Student: An aluminium electrode leaks a small current into a film of moisture, and the time until it opens is supposed to be 3FρV/(MI). That contains no voltage, no humidity and no temperature. How can it be a lifetime?

Lecturer: It is a lifetime at a stated current. The current is an input, so whatever sets it stays outside the formula. We shall find the charge needed to remove the metal and then the time needed to deliver that charge. There are four premises.

The first is the geometry. A straight strip of width w and initial thickness h₀ lies on an insulating substrate. An electrolyte film wets its top face over a length ℓ and across the full width. The side walls and the rest of the strip are protected and are not attacked. The wetted area is A = wℓ, and the metal beneath it has the initial volume V = Ah₀, a uniform constant density ρ and a molar mass M. We call the strip open when no continuous metal path joins the two ends of the wetted segment. A rectangular pad that has to conduct from one side to the other is the same problem with a different w and ℓ.

The second is the chemistry. One reaction accounts for all charge transfer and all metal loss at the wetted face:

Al → Al³⁺ + 3e⁻.

Its products are not redeposited as metal, do not block the face and do not count as a conducting path.

The third is the current. From time t = 0, a constant direct current I passes from the metal into the electrolyte and returns through a separate cathode. We count conventional current in this direction as positive, so the strip is the anode and I > 0. The charge stored in the interface stays constant.

The fourth is uniformity. The current density j, taken per unit area of the strip's footprint, has the same value I/A everywhere on the wetted face.

Student: I object to the second already. Suppose the aluminium ends up as hydroxide or oxide instead of as a free ion. Does the 3 survive?

Lecturer: Balance the atoms and the charge for those products:

Al + 3H₂O → Al(OH)₃ + 3H⁺ + 3e⁻,

2Al + 3H₂O → Al₂O₃ + 6H⁺ + 6e⁻.

Each releases three electrons per aluminium atom. The count is therefore the same for either product, provided the current keeps flowing as the premises require.

Student: The electrode also carries a signal current. Why is that missing from I?

Lecturer: A current that enters at one end of the segment and leaves at the other does not cross the wetted face. By charge conservation, I is the current entering the segment through the metal minus the current leaving it through the metal. A through current cancels in that difference.

Student: Then derive the formula.

Lecturer: Let N(t) be the number of metal atoms left in the segment, and let e be the positive elementary charge. In a time dt the charge I dt crosses the face. None of it goes into charging the interface, by the third premise, and each atom removed accounts for 3e, by the second. Hence

dN/dt = −I/(3e).   (1)

This is Faraday's law of electrolysis for our reaction. Next convert atoms to volume. If the remaining volume is v(t), its mass is ρv, its amount of substance is ρv/M, and

N = N_A ρv/M,   (2)

where N_A is the Avogadro constant. Insert (2) in (1), use the constancy of ρ, and introduce the Faraday constant F = N_A e:

dv/dt = −MI/(3Fρ).   (3)

The right side is constant, so integration from v(0) = V gives

v(t) = V − MIt/(3Fρ).   (4)

Student: That says how much metal is left. An open circuit depends on where it is left.

Lecturer: For that we apply the same count to a small column of metal with footprint dA and height h. Its volume is h dA and the current through its top is j dA. Put these in (3) in place of v and I, and cancel dA:

dh/dt = −Mj/(3Fρ).   (5)

By the fourth premise j = I/A for every column, so the segment stays flat and its thickness is

h(t) = h₀ − MIt/(3FρA).   (6)

While h is positive, a continuous sheet joins the two ends. When h reaches zero, it does so everywhere in the segment, and the path is gone. Set h = 0 in (6), call that time t₀, and use Ah₀ = V:

t₀ = 3FρAh₀/(MI) = 3FρV/(MI).   (7)

In this result ρV/M is the number of moles to be removed and 3F is the charge per mole. Their product is the charge to open,

Q₀ = 3FρV/M,   (8)

and t₀ = Q₀/I is a charge divided by a current, which is a time.

Student: I still distrust V. A narrow trench across the strip would open it with most of the metal in place.

Lecturer: It would, and that is why the fourth premise is needed. Drop it and keep the other three. Equation (4) did not use uniformity, so it still makes the remaining volume vanish at t₀ if the strip has not opened earlier. Thus t₀ is an upper bound on the opening time for any distribution of the same constant current over the wetted face.

To see how much earlier it can open, let j be constant in time and across the width, but vary with the position x along the segment, 0 ≤ x ≤ ℓ. Equation (5) gives

h(x,t) = h₀ − Mj(x)t/(3Fρ).

The first cross section to vanish is the one with the largest current density, j_max, and one missing cross section breaks the path. Therefore

t_open = 3Fρh₀/(Mj_max) = t₀ (I/A)/j_max.   (9)

Take j(x) = (I/A)[1 − a cos(2πx/ℓ)] with 0 ≤ a ≤ 1. The cosine integrates to zero over the segment, so the total current is still I. The maximum lies at x = ℓ/2 and equals (1 + a)I/A, which gives t_open = t₀/(1 + a). Putting that time in (4) shows that a fraction a/(1 + a) of the metal is still there when the strip opens.

Compare uniform attack, a = 0, with the uneven cases a = 1/2 and a = 1 in the plot of the thickness along the segment, all at the same current I and the same time t₀/2. Each profile has lost half of its metal, but the uniform strip is still h₀/2 thick everywhere, while for a = 1/2 the middle is down to h₀/4. For a = 1 the middle has just reached zero, so the strip is open although the ends of the segment keep their full thickness.

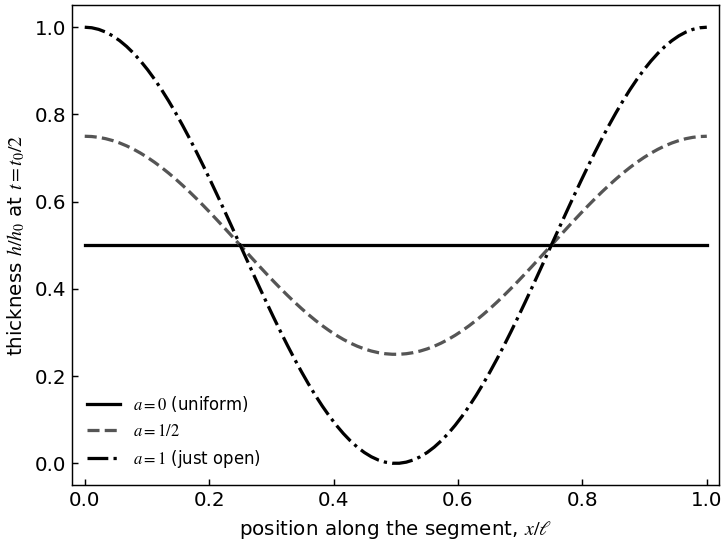

Student: And if the measured current is not all aluminium dissolution?

Lecturer: Then we relax the second premise and restore the fourth. Let I_Al be the dissolution current, I_ox the current of other oxidations on the same face, and I_red the current of reductions on that face, all taken as constant magnitudes. A reduction carries charge across the face in the opposite direction, so the net current is

I = I_Al + I_ox − I_red.

Define η = I_Al/I and take it to be positive. The metal loss in (1) is now driven by ηI. With uniform dissolution, the same steps give

t_open = 3FρV/(ηMI) = t₀/η.   (10)

If I_ox exceeds I_red, then η < 1 and the strip lasts longer than t₀. If I_red exceeds I_ox, then η > 1 and it opens sooner, because some electrons released by the metal are consumed on the spot and never appear in the measured current.

Student: What if the leakage grows with time?

Lecturer: Return to a single reaction and uniform attack, but let I depend on time. Equation (3) holds at each instant. Its integral is (4) with It replaced by the charge passed, so the strip opens when

∫ I(t) dt = Q₀,   (11)

with the integral running from 0 to t_open. For a ramp I(t) = I₀(1 + t/τ) with τ > 0, write t₀ = Q₀/I₀. Then (11) becomes t_open + t_open²/(2τ) = t₀, whose positive root is

t_open = τ[√(1 + 2t₀/τ) − 1].   (12)

The quadratic term is positive, so this time is shorter than the t₀ calculated from the initial current.

Student: So (7) needs all four premises, and (9), (10) and (11) each relax one of them. What does (7) give for an electrode of a surface acoustic wave filter?

Lecturer: Take an aluminium electrode 200 nm thick with a leakage of 50 pA, and an atomic mass of 26.98 amu, so that M = 26.98 g/mol. For our model electrode we assume a width of 1 µm, a wetted length of 100 µm and a density of 2.7 g/cm³. The results are those of this model, with all four premises in force.

The wetted area is 100 µm² and the volume is V = 20 µm³. With F = 96485 C/mol, the charge needed per unit volume is 3Fρ/M = 2.90 × 10¹⁰ C/m³, and (8) gives Q₀ = 579 nC. The current density is 0.500 A/m², so by (5) the metal thins at 0.0173 nm/s.

Student: Let me count atoms directly. The segment's mass divided by the mass of one atom gives 1.21 × 10¹² atoms. By (1), the current removes 1.04 × 10⁸ of them per second. The ratio is 1.16 × 10⁴ s.

Lecturer: And (7) gives the same time: t₀ = Q₀/I = 1.16 × 10⁴ s. The model electrode opens after 3.22 hours.